Appendix: The flat barrier density in the logarithmic retention law

1. Premises and the flat-density result

A ferroelectric capacitor is poled to polarisation P₀ and held at zero field and fixed temperature T. Its domains switch independently, and each has two wells of equal energy separated by a barrier W that does not change with time. Thermal hops occur at the rate ν exp(−W/kT) in either direction, where k is the Boltzmann constant. The mean polarisation of such a domain decays to zero as exp(−t/τ), with

τ(W) = t₀ exp(W/kT), t₀ = 1/(2ν). (1)

The factor 2 arises because the difference between the two occupations relaxes at the sum of the forward and backward hop rates: with occupations n₁ and n₂ and hop rate r, dn₁/dt = −r(n₁ − n₂) = −dn₂/dt, so n₁ − n₂ decays at the rate 2r.

The barriers lie between W₁ and W₂. The following dimensionless quantities are used:

Δ = W₂ − W₁
x = (W − W₁)/Δ
θ = kT/Δ
s = [kT ln(t/t₀) − W₁]/Δ

Let h(x) dx be the fraction of P₀ carried by domains with scaled barriers between x and x + dx, so that h integrates to 1 over 0 ≤ x ≤ 1. Since t/τ = exp[(s − x)/θ], the remaining fraction S = P/P₀ is

S(t) = ∫₀¹ h(x) exp{−exp[(s − x)/θ]} dx. (2)

For a flat density, h = 1, and for times inside the window τ(W₁) ≪ t ≪ τ(W₂), the result is

P(t)/P₀ = 1 − {kT [ln(t/t₀) + γ] − W₁}/(W₂ − W₁), (3)

where γ is Euler's constant. The loss per decade of time is kT ln 10/(W₂ − W₁). If each exponential decay is replaced by a sudden drop at t = τ, γ disappears from (3) and the loss per decade is unchanged.

The assumption examined here is h = 1. The other premises are kept.

2. Where flatness enters

Let Q(x) be the fraction of P₀ carried by barriers above x, that is, the integral of h from x to 1. Integrate (2) by parts and change the variable to u = t/τ, for which x = s − θ ln u. With u₁ = t/τ(W₁) and u₂ = t/τ(W₂), this gives

S = exp(−u₁) + ∫ Q(s − θ ln u) exp(−u) du, u from u₂ to u₁. (4)

Inside the window u₁ is large and u₂ is small. In the limits u₁ → ∞ and u₂ → 0 the first term vanishes, and S becomes the average of Q over the weight exp(−u) on 0 < u < ∞. Two integrals fix the mean and the variance of x under this weight:

∫ exp(−u) ln u du = −γ
∫ exp(−u) (ln u)² du = γ² + π²/6

Hence x has the mean

m = s + γθ (5)

and the variance π²θ²/6. The quantity m is the scaled position of the relaxation front, which advances by θ ln 10 per decade.

Flatness enters at this point. For h = 1 the function Q(x) = 1 − x is linear, so its average equals its value at the mean. This gives S = 1 − m, which is (3). Two properties follow from the linearity: the loss per decade does not depend on where the front stands, and the width of the front drops out. A density that is not flat removes the first property, and its curvature in Q brings the width back in.

3. The first correction

Expand h in Legendre polynomials of the variable 2x − 1. Normalisation fixes the constant term at 1, because each higher polynomial integrates to zero. The first term that can depart from flatness is therefore linear:

h(x) = 1 + a(2x − 1), −1 ≤ a ≤ 1. (6)

The bounds on a keep h from becoming negative. The density is 1 − a at the lower edge and 1 + a at the upper edge. Positive a moves weight towards high barriers and raises the mean barrier by aΔ/6.

Integrating (6) from x to 1 gives

Q(x) = (1 − x)(1 + ax) = 1 − (1 − a)x − ax².

The average of x is m, and the average of x² is m² + π²θ²/6. Therefore

S = 1 − m + a [m(1 − m) − π²θ²/6]. (7)

The bracket multiplied by a is the first correction to the flat law. Its main part, m(1 − m), is largest when the front is at the middle of the barrier range. The other part comes from the finite width of the front. For the density (6), the correction is linear in a without further expansion, so reversing the tilt reverses its sign.

Differentiating (7) with respect to log₁₀ t gives the local loss per decade:

−dS/d(log₁₀ t) = θ ln 10 × [1 − a + 2am]. (8)

The square bracket is h(m), the density at the front. A tilt towards high barriers gives a slow initial loss that steepens with time. A tilt towards low barriers does the reverse.

4. Size in a model Hf₀.₅Zr₀.₅O₂ capacitor at 125 °C

The temperature is 398.15 K, so kT = 34.3 meV. The model capacitor has the assumed barrier limits W₁ = 0.9 eV and W₂ = 2.4 eV, an assumed time constant t₀ = 10⁻¹² s and an assumed tilt a = 0.3. The numbers below belong to this model; they are not measured properties of the oxide.

The scaled thermal energy is θ = 0.0229. The flat law loses 5.27 % of P₀ per decade. Three times are considered: 100 s, 10⁵ s and 10 years, with a year taken as 365.25 days. Equations (3) and (7) give the following remaining fractions.

At 100 s: flat 0.849, tilted 0.888.
At 10⁵ s: flat 0.691, tilted 0.755.
At 10 years: flat 0.507, tilted 0.582.

At 10 years the correction is 7.47 % of P₀. The front-width term contributes −0.0258 % of P₀ to this, less than a hundredth of the total correction in magnitude. Direct numerical integration of (2) at 10 years agrees with (7) to within one part in a million, which confirms that the limits taken in (4) are adequate for these parameters.

The local loss per decade from (8) is 4.16 % of P₀ at 100 s and 5.24 % at 10 years. At the later time the slope differs from the flat value by less than one per cent of that value, although the remaining polarisation still carries the correction accumulated earlier. Agreement of a local slope with the flat law therefore does not establish that the density is flat.

5. Effect on the half-life

A modest change in polarisation can correspond to a large change in time, because the front moves logarithmically. Define the half-life as the time at which S = 1/2. The flat law places the front at m = 1/2, so

t_half,flat = t₀ exp[(W₁ + W₂)/(2kT) − γ]. (9)

With the tilt, setting (7) equal to 1/2 gives a quadratic equation for m. The root that approaches 1/2 as a → 0 is

m_half = 1/2 + {√[1 + a²(1 − 2π²θ²/3)] − 1}/(2a). (10)

Since m advances by θ for each unit of ln t, the half-life changes by the factor

t_half/t_half,flat = exp[(m_half − 1/2)/θ]. (11)

To first order in a, the exponent is a/(4θ) − π²aθ/6. The small parameter θ stands in the denominator of the leading term, which is why the half-life responds strongly to the tilt.

In the model, (9) gives 13.7 years. The assumed tilt multiplies this by 24.5, giving 335 years. The first-order exponent gives a factor of 26.2. The second term of (10) is odd in a, so the opposite tilt, a = −0.3, divides the flat half-life by the same factor and gives 0.559 years. A half-life calculated from the barrier limits alone thus depends heavily on the assumption of flatness.

The plot below shows the remaining fraction from (7) against time for a = 0.3, 0 and −0.3, with the temperature held at 125 °C and W₁, W₂ and t₀ at their model values. The flat density gives a straight line on the logarithmic time axis, while the two tilts bend the curve in opposite directions. The vertical gaps between the curves are modest, but their crossings with S = 1/2 lie more than a decade apart in time.

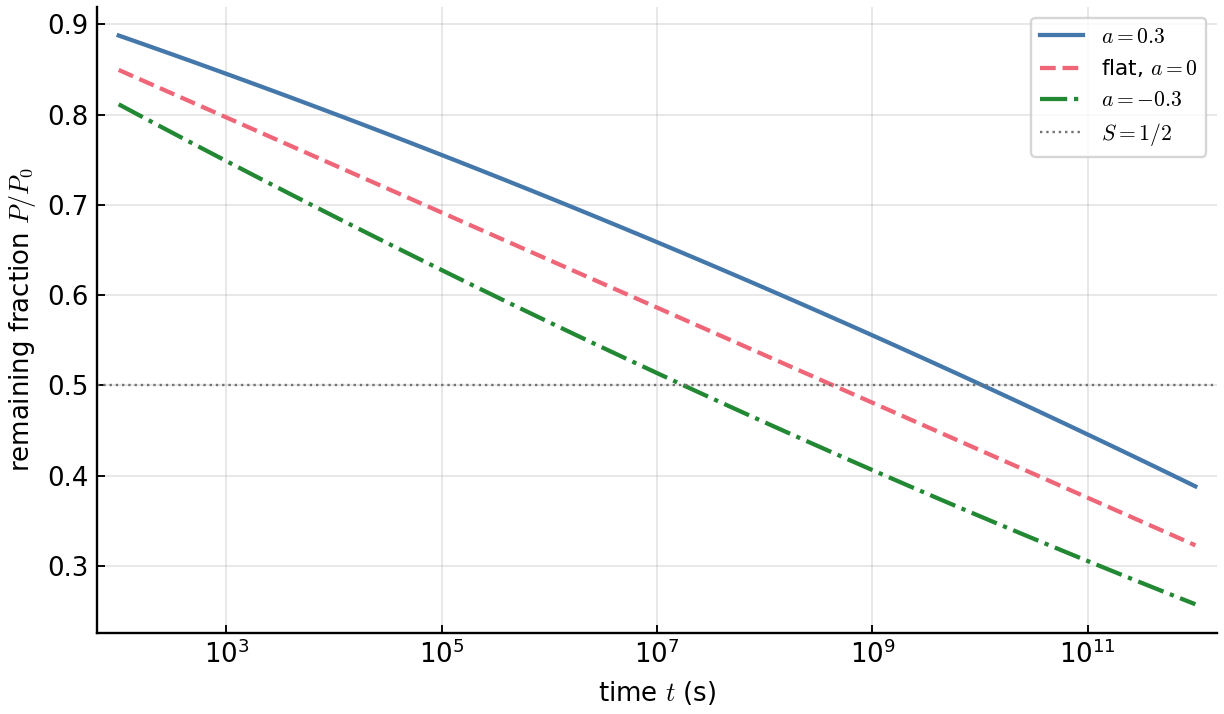

6. Effect on a straight-line extrapolation

The error takes another form when the line is drawn through readings instead of being calculated from W₁, W₂ and t₀. Let the readings be taken at t_a and t_b, and let the line in ln t be extended to t_c. Equation (7) is quadratic in m, with the coefficient −a in front of m². Its difference from the line vanishes at both readings. Since differences in m equal θ times differences in ln t,

S(t_c) − S_line(t_c) = −aθ² ln(t_c/t_a) ln(t_c/t_b). (12)

The barrier limits enter (12) through their difference Δ alone, and t₀ has dropped out. For positive a the line overestimates the remaining polarisation at times later than both readings.

With readings at 100 s and 10⁵ s, the line predicts a remaining fraction of 0.601 at 10 years, whereas (7) gives 0.582. The difference is −1.89 % of P₀. It is smaller in magnitude than the correction found in section 4, because the fitted line has already absorbed part of the tilt into its height and slope.

A third reading at the geometric mean time t_m = √(t_a t_b) measures what the line misses. Applying the same quadratic argument at t_m gives the height of the curve above the line:

d = S(t_m) − S_line(t_m) = (aθ²/4) [ln(t_b/t_a)]². (13)

Eliminating aθ² between (12) and (13) gives

S(t_c) − S_line(t_c) = −A d,
A = 4 ln(t_c/t_a) ln(t_c/t_b)/[ln(t_b/t_a)]². (14)

This correction needs no separate value of a, Δ or t₀. In the model t_m is 3160 s, d is 0.187 % of P₀, and A is 10.1. An error in the middle reading alone is therefore multiplied by 10.1 in the corrected 10-year value. Under the premises of section 1 and the linear density (6), three readings inside the window replace the assumption of flatness by a measured curvature, and (14) sets the precision that those readings require.